# Confocal axial response of a plane mirror, built from two plane waves

A flat mirror is moved through the focus of a confocal microscope. If the pupil carries uniform amplitude weight per unit solid angle, the normalised detector signal is

$$I(z)=\left(\frac{\sin v}{v}\right)^2,\qquad v=\frac{2\pi z}{\lambda}\,(1-\cos\alpha),$$

and its full width at half maximum (FWHM) is 0.443 $\lambda/(1-\cos\alpha)$. Two plane waves suffice to produce a peak with the correct first zero and the correct dependence on $\lambda$ and $\alpha$. Repeating the two-wave step then gives the whole formula. At each stop, write down your answer before reading on.

## 1. Premises and conventions

The mirror represents the top of a copper bump, seen in air with refractive index 1.

- The wavelength is $\lambda$ = 532 nm and the numerical aperture is $\sin\alpha$ = 0.6, where $\alpha$ is the half-angle of the light cone.
- The top is a plane normal to the optical axis and is treated as laterally unlimited.
- Its complex reflection coefficient is assumed to be the same for all directions in the cone. It then cancels when the signal is divided by its value at focus.
- The field is scalar, the lens has no aberration, and the source and detector are points conjugate to the focus.
- The time factor is $e^{-i\omega t}$ and $k=2\pi/\lambda$. The mirror lies at distance $z$ beyond the focus, measured along the direction of the incident light.

"Weight" means the factor that multiplies the amplitude of a direction after illumination and collection are combined. Here it is constant per unit solid angle.

**Stop and predict.** A plane wave travels at angle $\theta$ to the axis. By what phase does its reflection change at the focal point when the mirror moves from 0 to $z$?

Along the axial coordinate $s$, the incident wave varies as $e^{iks\cos\theta}$ and the reflected wave as $Be^{-iks\cos\theta}$. At the mirror, $s=z$, the two must agree apart from the reflection coefficient $r$:

$$B e^{-ikz\cos\theta}=r\,e^{ikz\cos\theta}\quad\Rightarrow\quad B=r\,e^{2ikz\cos\theta}.$$

The phase is therefore $2kz\cos\theta$. The point detector adds the returned amplitudes first and takes the squared modulus afterwards.

## 2. Which variable divides the pupil evenly?

**Stop and predict.** Should zones of equal weight have equal steps in $\theta$, in $\sin\theta$ or in $\cos\theta$?

A ring of directions has solid angle

$$d\Omega=2\pi\sin\theta\,d\theta=2\pi\,|d(\cos\theta)|.$$

Equal solid angles therefore mean equal steps in $c=\cos\theta$. The phase $2kzc$ is linear in the same variable, so the weight is uniform in phase as well.

The cone covers the interval from $c=\cos\alpha$ to $c=1$. Define its length and midpoint:

$$\Delta=1-\cos\alpha,\qquad m=\frac{1+\cos\alpha}{2}.$$

For the stated aperture, $\cos\alpha$ = 0.800 and $\Delta$ = 0.200.

## 3. The smallest model

**Stop and predict.** Can one direction show an axial response?

One direction gives the normalised amplitude $e^{2ikzc}$. Its squared modulus is 1 for every $z$, so there is no peak. At least two different values of $c$ are needed.

Split the cone into two zones of equal solid angle and represent each by one plane wave at the middle of its interval in $c$:

$$c_1=m+\frac{\Delta}{4},\qquad c_2=m-\frac{\Delta}{4}.$$

Here $c_1$ = 0.950 and $c_2$ = 0.850, which correspond to angles of 18.2° and 31.8°. Each wave has weight $1/2$, so

$$A_2(z)=\frac12\left(e^{2ikzc_1}+e^{2ikzc_2}\right)
=e^{2ikzm}\,\frac{e^{ikz\Delta/2}+e^{-ikz\Delta/2}}{2}.$$

With $v=kz\Delta$ this becomes

$$A_2=e^{2ikzm}\cos\frac v2,\qquad I_2=\cos^2\frac v2 .$$

The factor $e^{2ikzm}$ has modulus 1 and drops out of the signal. The variable $v$ also has a direct meaning: it is the phase difference $2kz(c_1-c_2)$ between the two returned waves.

**Stop and predict.** Where is the first zero, and where is the signal one half?

The waves cancel when their phase difference is $\pi$. Setting $v=\pi$ gives

$$z_0=\frac{\lambda}{2(1-\cos\alpha)}.$$

The signal is one half when $\cos^2(v/2)=1/2$, which first happens at $v=\pi/2$. A half-point $v_h$ lies at $z_h=v_h\lambda/(2\pi\Delta)$, and the peak is symmetric, so the general conversion is

$$\mathrm{FWHM}=2z_h=\frac{v_h}{\pi}\,\frac{\lambda}{1-\cos\alpha}.$$

For two waves this yields

$$\mathrm{FWHM}_2=\frac12\,\frac{\lambda}{1-\cos\alpha}.$$

At 532 nm and numerical aperture 0.6, the first zero is 1330 nm from focus. The two-wave FWHM is also 1330 nm. The two lengths coincide because $v_h$ is half the value of $v$ at the zero, and the FWHM counts both sides of the peak.

## 4. From two waves to the full pupil

Each zone contains a continuous range of directions, which the model has replaced by one wave. This replacement can be undone exactly.

Let $S(v)$ be the normalised amplitude of a continuous, uniformly weighted interval, with the phase measured from its midpoint. The phases in the full interval run from $-v$ to $v$.

**Stop and predict.** Cut this interval in half. What are the centre and the phase range of each half?

The centres lie at $-v/2$ and $v/2$. Relative to its own centre, each half runs from $-v/2$ to $v/2$, so its internal amplitude is $S(v/2)$. Adding the halves with equal weights gives

$$S(v)=\frac{e^{iv/2}+e^{-iv/2}}{2}\,S\!\left(\frac v2\right)
=\cos\frac v2\;S\!\left(\frac v2\right).$$

The first factor is the two-wave model. The second is the interference inside one zone. Applying the same step $p$ times gives

$$S(v)=\left[\prod_{j=1}^{p}\cos\frac{v}{2^j}\right]S\!\left(\frac{v}{2^p}\right).$$

To evaluate the product, use $\sin x=2\sin(x/2)\cos(x/2)$ repeatedly, starting from $x=v$:

$$\prod_{j=1}^{p}\cos\frac{v}{2^j}=\frac{\sin v}{2^p\sin(v/2^p)}.$$

As $p$ grows, $v/2^p$ tends to 0. All phases inside the smallest zone then tend to 0, so $S(v/2^p)\to1$. The denominator $2^p\sin(v/2^p)$ tends to $v$. Hence

$$S(v)=\frac{\sin v}{v},\qquad I(z)=\left(\frac{\sin v}{v}\right)^2 .$$

Direct integration over the cone gives the same result:

$$\frac{1}{\Delta}\int_0^\alpha e^{2ikz\cos\theta}\sin\theta\,d\theta
=\frac1\Delta\int_{\cos\alpha}^{1}e^{2ikzc}\,dc
=e^{2ikzm}\,\frac{\sin(kz\Delta)}{kz\Delta}.$$

## 5. The width of the full response

The half-point satisfies $\sin v_h/v_h=1/\sqrt2$.

**Stop and predict.** How many positive solutions does this equation have?

It has one. The derivative of $\sin v/v$ is $(v\cos v-\sin v)/v^2$. Its numerator starts at 0 and has derivative $-v\sin v$, which is negative for $0<v<\pi$. The amplitude therefore falls steadily from 1 to 0 on this interval. For $v\ge\pi$ its modulus is at most $1/\pi$, which is below $1/\sqrt2$.

The numerical solution is $v_h$ = 1.3916. Dividing by $\pi$ gives the coefficient 0.4429, so for the model bump top

FWHM = 0.4429 $\lambda/(1-\cos\alpha)$ = 1178 nm.

## 6. What the two-wave model gets right

**Stop and predict.** Which of these agree exactly between the two models: the first zero, the curvature at the peak, the scaling of the width?

**The first zero agrees.** Both amplitudes first vanish at $v=\pi$. In the full pupil, every direction in the upper half-interval can be paired with the direction lying $\Delta/2$ below it. The phase difference of each pair is $v$, so at $v=\pi$ every pair cancels.

**The scaling agrees.** Both signals depend on $z$, $\lambda$ and $\alpha$ through $v$ alone. Both widths are therefore a number times $\lambda/(1-\cos\alpha)$.

**The curvature differs.** Let $\varphi$ be the phase relative to the midpoint. The phases are distributed symmetrically, so to second order the amplitude is $1-\langle\varphi^2\rangle/2$ and the signal is $1-\langle\varphi^2\rangle$. The averages are

$$\langle\varphi^2\rangle_2=\frac{v^2}{4},\qquad
\langle\varphi^2\rangle=\frac12\int_{-1}^{1}v^2t^2\,dt=\frac{v^2}{3}.$$

The two-wave peak thus has $3/4$ of the full curvature. It omits the spread of phase inside each zone.

**The distant signal differs.** At $v=2\pi$ the two waves are in phase again and $I_2=1$, while the full response is zero. This occurs at $z=\lambda/(1-\cos\alpha)$ = 2660 nm. The full signal is bounded by $1/v^2$ and decays, whereas the two-wave signal is periodic.

The two signals reach their first zero together, but the two-wave peak is broader at half maximum and returns to full height where the full-pupil signal vanishes again. Both are plotted against the mirror distance $z$ on one side of the focus, with the wavelength fixed at 532 nm and the numerical aperture at 0.6.

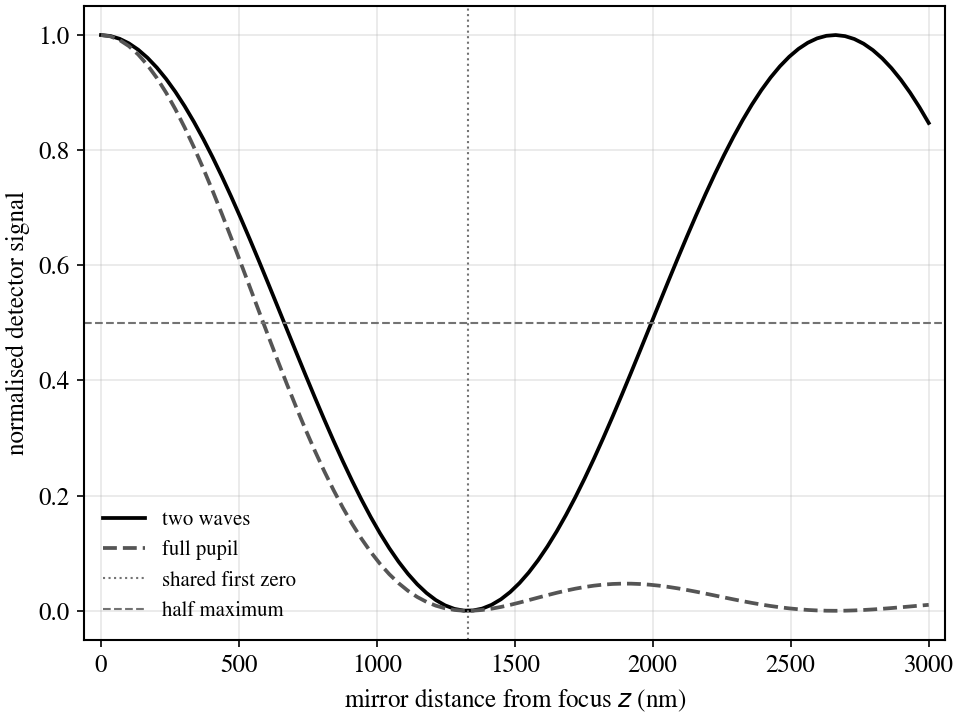

## 7. Adding waves one at a time

Now use $N$ zones of equal solid angle, again with one wave at the middle of each interval in $c$. Neighbouring phases differ by $2v/N$. The geometric sum gives, apart from a phase factor,

$$A_N=\frac1N\sum_{j=1}^{N}e^{i[2v(j-1/2)/N-v]}=\frac{\sin v}{N\sin(v/N)} .$$

**Stop and predict.** Does the first zero move as $N$ increases from 2?

It does not. The numerator first vanishes at $v=\pi$, where the denominator is nonzero for every $N\ge2$. What moves is the first full revival of the signal, which lies at $v=N\pi$.

For three waves the half-point still has a short closed form. The amplitude is $[1+2\cos(2v/3)]/3$, so

$$v_h=\frac32\arccos\!\left(\frac{3/\sqrt2-1}{2}\right).$$

The table lists the widths, together with the signal at a chosen defocus of 400 nm, where $v$ = 0.945.

| Waves $N$ | FWHM in units of $\lambda/(1-\cos\alpha)$ | FWHM (nm) | Signal at the chosen defocus |
|---|---|---|---|
| 2 | 0.500 | 1330 | 0.793 |
| 3 | 0.466 | 1239 | 0.760 |
| 4 | 0.455 | 1211 | 0.750 |
| 8 | 0.446 | 1186 | 0.739 |
| full pupil | 0.443 | 1178 | 0.736 |

The listed widths fall towards the full-pupil value. Since $N\sin(v/N)\to v$ as $N\to\infty$ at fixed $v$, the discrete amplitude tends to $\sin v/v$.

## 8. Check yourself

**Problem 1.** Keep two waves of equal weight, but place them so that the curvature at the peak is exact. What happens to the first zero?

*Solution.* Put the phases at $\pm av$. Matching $\langle\varphi^2\rangle=a^2v^2$ to $v^2/3$ gives $a=1/\sqrt3$. The signal is then $\cos^2(v/\sqrt3)$, with its half-point at $v_h=\sqrt3\,\pi/4$. The FWHM is $(\sqrt3/4)\lambda/(1-\cos\alpha)$ = 1152 nm, which is narrower than the full response. The first zero moves from $v=\pi$ to $v=\sqrt3\,\pi/2$, or from 1330 nm to 1152 nm. Two equally weighted waves cannot match both features: the zero requires $a=1/2$ and the curvature requires $a=1/\sqrt3$.

**Problem 2.** At the same wavelength, which numerical aperture in air halves the full-pupil FWHM?

*Solution.* The width is inversely proportional to $1-\cos\alpha$, so this quantity must double. The new cosine is $1-2\Delta$, and the required aperture is

$$\sin\alpha'=\sqrt{1-(1-2\Delta)^2},$$

which equals 0.800.

**Problem 3.** Suppose the weight is uniform per unit pupil area instead, in a lens whose pupil radius is $\rho=f\sin\theta$, with focal length $f$. Does the peak become wider or narrower?

*Solution.* The area element is $2\pi\rho\,d\rho=2\pi f^2\sin\theta\cos\theta\,d\theta$, so the weight in $c$ is proportional to $c$. Write $c=m+\Delta t/2$ with $-1\le t\le1$. Apart from the common phase factor, the normalised amplitude is

$$A=\frac{1}{2m}\int_{-1}^{1}\left(m+\frac{\Delta t}{2}\right)e^{ivt}\,dt
=\frac{\sin v}{v}+i\,q\,\frac{\sin v-v\cos v}{v^2},$$

$$q=\frac{\Delta}{2m}=\frac{1-\cos\alpha}{1+\cos\alpha}.$$

The signal is therefore

$$I=\left(\frac{\sin v}{v}\right)^2+q^2\left(\frac{\sin v-v\cos v}{v^2}\right)^2 .$$

The added term is positive at the old half-point, so the peak is wider. For the stated aperture its FWHM is 1181 nm, compared with 1178 nm for uniform weight per unit solid angle.